\paragraph{What is being balanced.} An abrupt one-sided junction of area $A$ has doping $N$ and permittivity $\varepsilon$ on its lightly doped side. The total potential is $V=V_{\mathrm{bi}}+V_R$, with constant built-in part $V_{\mathrm{bi}}$ and reverse bias $V_R$. In the depletion approximation the width is $W=\sqrt{2\varepsilon V/(qN)}$, where $q>0$ is the elementary charge. Pairs are generated uniformly at the rate $n_i/\tau_g$, which defines $\tau_g$, and are collected at once. These premises are kept while $V_R\ge V_f\gg kT/q$. On a floating node with no other capacitance or current,
\begin{equation}
\frac{d}{dt}(qNW)=-\frac{qn_iW}{\tau_g}
\quad\Rightarrow\quad
V=V_0e^{-t/t_d},\qquad t_d=\frac{N\tau_g}{2n_i}.
\end{equation}
The factor 2 arises because $V\propto W^2$.

\paragraph{What dimensions leave open.} With $W_0=W(0)$, dimensional analysis permits $V/V_0$ to depend on $n_i/N$, $t/\tau_g$, $N^{1/3}W_0$ and $A/W_0^2$. The charge balance retains the single product $n_it/(N\tau_g)$, so area cancels.

\paragraph{The pixel adds two terms.} Let the readout transistors add a constant capacitance $C_L$ to fixed potentials, and let diffusion add a constant current density $J_c$. With $w=W/W_0$ and $s=t/(2t_d)$,
\begin{equation}
(1+\lambda w)\frac{dw}{ds}=-(w+\delta),\qquad
\lambda=\frac{C_LW_0}{\varepsilon A},\qquad
\delta=\frac{J_c\tau_g}{qn_iW_0}.
\end{equation}
Separating variables gives
\begin{equation}
s=\lambda(1-w)-(1-\lambda\delta)\ln\frac{w+\delta}{1+\delta}.
\label{eq:full}
\end{equation}

\paragraph{Both groups small.} At fixed $s$, expansion to first order gives
\begin{equation}
\frac{V}{V_0}=e^{-2s}+2e^{-s}(1-e^{-s})(\lambda e^{-s}-\delta)+\cdots
\end{equation}
Load capacitance delays the decay; diffusion hastens it.

\paragraph{One group large.} Set the other group to zero and hold $\sigma<1$ fixed:
\begin{equation}
\begin{aligned}
\lambda\gg1,\ \sigma=s/\lambda:\quad
\frac{V}{V_0}&=(1-\sigma)^2-\frac{2(1-\sigma)\ln(1-\sigma)}{\lambda}+\cdots\\
\delta\gg1,\ \sigma=\delta s:\quad
\frac{V}{V_0}&=(1-\sigma)^2-\frac{\sigma(1-\sigma)(2-\sigma)}{\delta}+\cdots
\end{aligned}
\end{equation}
In the first case the time scale $2\lambda t_d$ varies as $1/A$: area independence is lost.

\paragraph{Where the crossovers lie.} They are $\lambda=1$ and $\delta=1$, with
\begin{equation}
\lambda\propto\frac{C_L}{A}\sqrt{\frac{V_0}{\varepsilon N}},\qquad
\delta\propto\frac{J_c\tau_g}{n_i}\sqrt{\frac{N}{\varepsilon V_0}}.
\end{equation}
At fixed $V_0$ and $J_c$, the crossover dopings are therefore $\lambda^2N$ and $N/\delta^2$.

\paragraph{Reverse bias is not the exponential.} For $\lambda=\delta=0$ the reverse bias is $V_R=V_0e^{-t/t_d}-V_{\mathrm{bi}}$, and the time to reach $V_f$ is
\begin{equation}
t_f=t_d\ln(1+r),\qquad
r=\frac{V_R(0)-V_f}{V_{\mathrm{bi}}+V_f}.
\end{equation}
Thus $t_f/t_d=r-r^2/2+\cdots$ for small $r$, and $\ln r+1/r+\cdots$ for large $r$; the crossover is $r=1$.

\paragraph{Numbers for a model pixel.} Take $N=$ 10¹⁵ cm$^{-3}$, $T=$ 300 K, $V_R(0)=$ 2.3 V and a stop at $V_f=$ 0.3 V, more than ten times $kT/q$. Assumed parameters are $n_i=$ 10¹⁰ cm$^{-3}$, $\tau_g=$ 10⁻³ s, $\varepsilon/\varepsilon_0=$ 11.7, $V_{\mathrm{bi}}=$ 0.7 V, $A=$ 10⁻⁶ cm$^2$, $C_L=$ 10⁻¹⁵ F and $J_c=$ 10⁻¹¹ A\,cm$^{-2}$. The model gives:

\begin{center}
\begin{tabular}{ll}
$t_d$ & 50 s\\
$W_0$ & 1970 nm\\
$\lambda$, $\delta$ & 0.190, 0.0317\\
$r$ & 2\\
Area at $\lambda=1$ & 1.90 × 10⁻⁷ cm$^2$\\
$\tau_g$ at $\delta=1$ & 0.0316 s\\
Doping at $\lambda=1$ & 3.61 × 10¹³ cm$^{-3}$\\
Doping at $\delta=1$ & 9.96 × 10¹⁷ cm$^{-3}$\\
$t_f$, junction alone & 54.9 s\\
$t_f$, from \eqref{eq:full} & 60.4 s
\end{tabular}
\end{center}

Each crossover varies the named parameter with the others fixed. Both groups lie below 1, and the load's delay outweighs the diffusion current's effect on $t_f$.

Doping $N$ is varied in the figure, which shows $t_f$ from \eqref{eq:full} divided by its value for the junction alone; $V_R(0)=$ 2.3 V, $V_f=$ 0.3 V and all the assumed parameters are held fixed. At low doping the full result follows the curve with load capacitance only and lies above 1; at high doping it follows the curve with diffusion only and lies below 1. Between the two marked crossovers it passes through 1, where delay and hastening cancel in $t_f$.

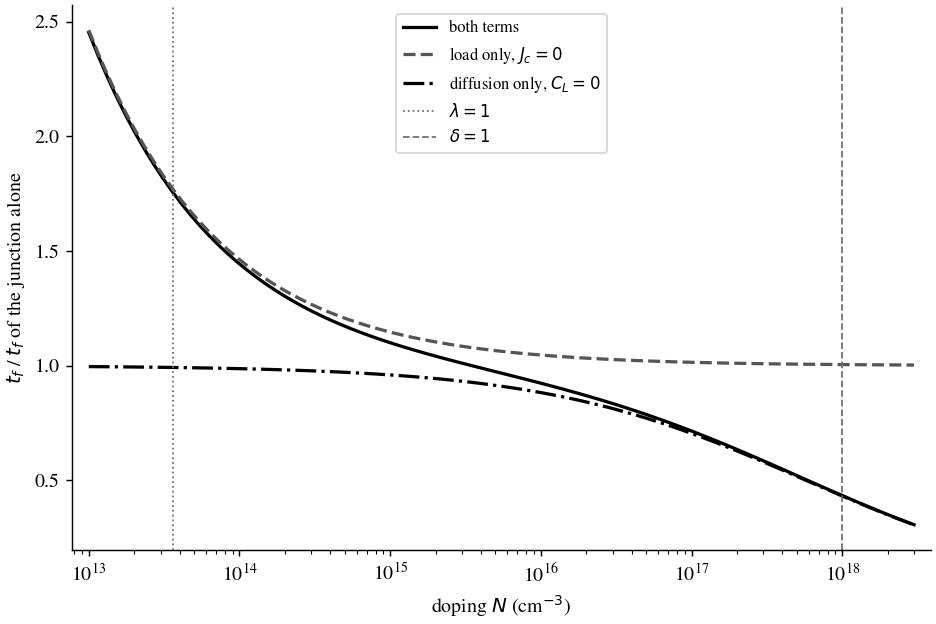

